# Where do the 56 lines of an ABCD spectrum come from, and which sum rules do they obey?

**Question.** I treat the four ring protons of 2-chloropyridine as an ABCD system. The count of single-quantum lines is supposed to be 56, of which 32 survive weak coupling. There are also supposed to be rules for the intensities at each level, for sums of line frequencies, and for spacings that repeat. How do these follow from the spin Hamiltonian, and what do they look like with numbers?

---

**Answer.** The Hamiltonian conserves the total $z$ component of spin, so its levels fall into blocks. The total count of lines and the repeated spacings follow from pairing levels of neighbouring blocks. The intensity rule also uses $[F^+,F^-]=2F_z$, the frequency sums use the explicit form of the Hamiltonian, and the count of surviving lines uses the weak-coupling limit with distinct Zeeman energies within each block.

## Premises and conventions

Take $N\ge 2$ spins ½ with the Hamiltonian, in frequency units,

$$\frac{H}{h}=-\sum_i \nu_i I_{iz}+\sum_{i<j}J_{ij}\,\mathbf I_i\cdot\mathbf I_j ,$$

where spin operators are dimensionless. Couplings to all other nuclei are set to zero. Write $F_z=\sum_i I_{iz}$ and $F^\pm=\sum_i I_i^\pm$. Since

$$\mathbf I_i\cdot\mathbf I_j=I_{iz}I_{jz}+\tfrac12\left(I_i^+I_j^-+I_i^-I_j^+\right),$$

each term of $H$ either leaves every spin alone or raises one spin while lowering another. Hence $[H,F_z]=0$, and we can choose orthonormal eigenstates $|a\rangle$ of $H$ that also have a definite $F_z$ value $m_a$. Let $E_a$ be the eigenvalues of $H/h$.

A *line* is a pair of levels $a$ (with $m$) and $b$ (with $m-1$). Its frequency and intensity are

$$f_{ba}=E_b-E_a,\qquad P_{ba}=|\langle b|F^-|a\rangle|^2 .$$

The population difference is taken to be the same for all lines, so it drops out of relative intensities. With this normalisation, flipping one isolated spin has intensity 1. Pairs are counted even if two frequencies coincide or an intensity vanishes.

## 1. The intensity rule at each level

Operators of different spins commute, and $[I_i^+,I_i^-]=2I_{iz}$ for each spin. Therefore

$$[F^+,F^-]=\sum_{i,j}[I_i^+,I_j^-]=2\sum_i I_{iz}=2F_z .$$

Take the expectation value in a level $a$ with quantum number $m$:

$$\langle a|F^+F^-|a\rangle-\langle a|F^-F^+|a\rangle=2m .$$

Insert the complete set of eigenstates between the two operators in each product. In the first product, $F^-|a\rangle$ has components on levels $b$ with $m-1$ alone. In the second, $F^+|a\rangle$ has components on levels $c$ with $m+1$ alone. Because $F^-=(F^+)^\dagger$,

$$\boxed{\sum_{b:\,m-1}P_{ba}-\sum_{c:\,m+1}P_{ac}=2m}$$

So the summed intensity to $m-1$ minus that to $m+1$ is $2m$, whatever the shifts and couplings.

The total intensity is fixed too. In $\mathrm{Tr}\,F^+F^-=\sum_{ij}\mathrm{Tr}\,I_i^+I_j^-$, the terms with $i\ne j$ have no diagonal elements in the product basis. For $i=j$, the operator $I_i^+I_i^-$ projects onto spin $i$ up, which holds for $2^{N-1}$ product states. Hence

$$\sum_{\text{lines}}P_{ba}=\mathrm{Tr}\,F^+F^-=N\,2^{N-1}.$$

## 2. Block traces and sums of frequencies

The block with quantum number $m$ contains the product states with $k=N/2-m$ spins down, so its dimension is $\binom Nk$. Its trace is the sum of its eigenvalues, and it can be read off in the product basis. There the flip-flop terms have no diagonal elements, and a state with spin projections $m_i=\pm\frac12$ contributes

$$-\sum_i\nu_i m_i+\sum_{i<j}J_{ij}m_im_j .$$

Now average over the block. Permuting the spins maps the block's set of product states onto itself, so $\langle m_i\rangle$ is the same for every spin and $\langle m_im_j\rangle$ is the same for every pair. Their sums are known in each state:

$$\sum_i m_i=m,\qquad \sum_{i<j}m_im_j=\tfrac12\left(m^2-\tfrac N4\right).$$

Dividing by the $N$ spins and the $N(N-1)/2$ pairs gives the two averages. With $\bar\nu$ the mean of the $\nu_i$ and $\bar J$ the mean of the $J_{ij}$ over pairs, the mean energy of the block is

$$\bar E_m=-m\bar\nu+\tfrac12\left(m^2-\tfrac N4\right)\bar J .$$

Every level of block $m$ is paired once with every level of block $m-1$. The unweighted mean of these line frequencies is therefore $\bar E_{m-1}-\bar E_m$. Using $(m-1)^2-m^2=-(2m-1)$,

$$\boxed{\bar f_{m\to m-1}=\bar\nu-\left(m-\tfrac12\right)\bar J}$$

Multiplying by the number of lines, $\binom Nk\binom N{k+1}$, gives the sum of their frequencies. Lines of zero intensity belong in this sum.

## 3. Closed loops and repeated spacings

Take two levels $a,a'$ in block $m$ and any two levels $b,b'$ in block $m-1$. Then

$$f_{ba'}-f_{ba}=E_a-E_{a'}=f_{b'a'}-f_{b'a}.$$

The four lines form a closed loop, and the same spacing appears for every $b$. A level $c$ in block $m+1$ gives it again, since $f_{ac}-f_{a'c}=E_a-E_{a'}$. The spacing thus occurs once for each level of the two neighbouring blocks:

$$\binom N{k+1}+\binom N{k-1}\ \text{times},$$

where a binomial coefficient with lower index $-1$ or $N+1$ is zero.

## 4. Counting the lines

Summing over neighbouring blocks, and using $\binom N{k+1}=\binom N{N-1-k}$,

$$\sum_{k=0}^{N-1}\binom Nk\binom N{N-1-k}=\boxed{\binom{2N}{N-1}}$$

The last step is Vandermonde's identity: choosing $N-1$ objects from two sets of $N$ means choosing $k$ from the first and $N-1-k$ from the second.

For weak coupling, replace $J_{ij}$ by $\lambda J_{ij}$ and let $\lambda\to0$. Assume that no two product states in the same block have the same Zeeman energy $-\sum_i\nu_im_i$. Each block then tends to a diagonal matrix with distinct entries, so its eigenvectors tend to the product states, up to phases. Between product states, $F^-$ has matrix element 1 if they differ by one spin going from up to down, and 0 otherwise. There are $N$ choices of the flipping spin and $2^{N-1}$ arrangements of the others:

$$\boxed{N\,2^{N-1}\ \text{lines survive, each with intensity }1}$$

The remaining lines are combination lines, whose intensities tend to zero.

## 5. Numbers for the ABCD system

For $N=4$ the blocks $m=2,1,0,-1,-2$ have 1, 4, 6, 4 and 1 levels. The count is

$$1\cdot4+4\cdot6+6\cdot4+4\cdot1=56,$$

of which $4\cdot2^3=32$ survive weak coupling and 24 are combination lines.

To see the other rules at work, use a model of the four ring protons with these assumed parameters, which are not measured values of 2-chloropyridine:

| Assumed parameter | Value (Hz) |
|---|---|
| $\nu_A,\ \nu_B,\ \nu_C,\ \nu_D$ | 500, 450, 440, 430 |
| $J_{AB},\ J_{AC},\ J_{AD}$ | 2, 1, 5 |
| $J_{BC},\ J_{BD},\ J_{CD}$ | 8, 7, 1 |

The $\nu_i$ are offsets from a reference frequency $\nu_r$. This amounts to adding $\nu_rF_z$ to $H/h$, which subtracts $\nu_r$ from every line and leaves the eigenvectors unchanged.

**Frequencies.** Here $\bar\nu=455.0$ Hz and $\bar J=4.0$ Hz. Diagonalising $H/h$ and averaging the line frequencies between neighbouring blocks gives 449.0, 453.0, 457.0 and 461.0 Hz, from $m=2\to1$ down to $m=-1\to-2$. These agree with $\bar\nu-(m-\frac12)\bar J$.

**Intensities and spacings.** Number the levels in each block by rising energy. Let $a$ be the third level with $m=1$ and $a'$ the second. Level $a$ takes part in seven lines:

| Partner level | Line with $a$ (Hz) | Intensity with $a$ | Its weak-coupling limit | Line with $a'$ (Hz) |
|---|---|---|---|---|
| $m=2$ | 443.92 | 2.07 | 1 | 433.20 |
| $m=0$, no. 1 | 413.94 | 0.0105 | 0 | 424.66 |
| $m=0$, no. 2 | 428.97 | 0.949 | 1 | 439.69 |
| $m=0$, no. 3 | 441.10 | 2.06 | 1 | 451.82 |
| $m=0$, no. 4 | 479.79 | 0.00151 | 0 | 490.52 |
| $m=0$, no. 5 | 486.57 | 0.00266 | 0 | 497.29 |
| $m=0$, no. 6 | 498.10 | 1.04 | 1 | 508.82 |

In the limit column, $a$ becomes the product state with B down. The partners with intensity 1 in the $m=0$ block are the states with B and one other spin down.

The six intensities to $m=0$ add up to 4.070, and the one to $m=2$ is 2.070. Their difference is

$$4.070-2.070=2.000=2m .$$

The intensity from level $a$ to $m=2$ and the summed intensity to $m=0$ both grow as the coupling is turned on, from 1 and 3 in the weak-coupling limit, but their difference stays at 2. They are plotted for the third level with $m=1$ against the factor $\lambda$ that multiplies every $J_{ij}$, with the $\nu_i$ held at their tabulated values. The right edge, $\lambda=1$, is the case in the table.

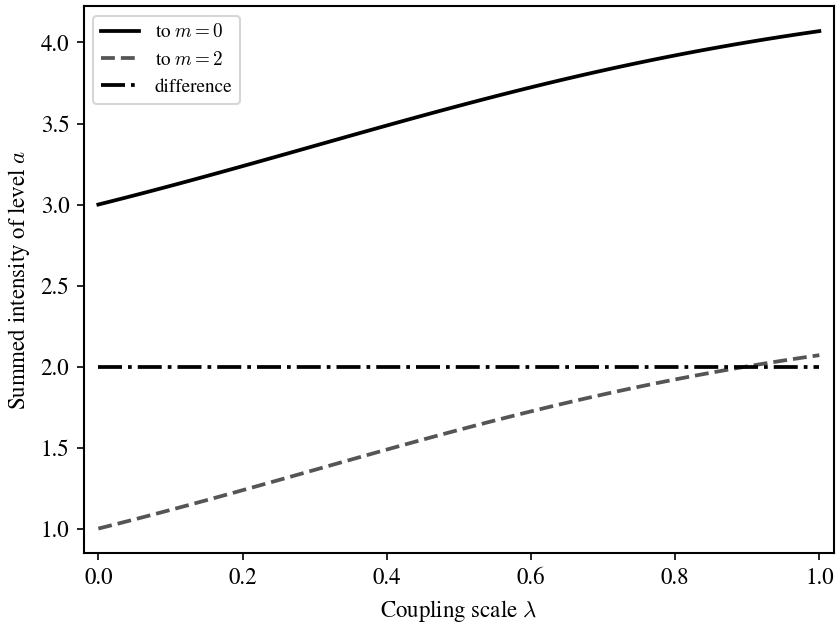

In all seven rows the two frequencies differ by the same spacing, $E_a-E_{a'}=10.72$ Hz, up to rounding in the last digit. That is the predicted $\binom42+\binom40=7$ repetitions.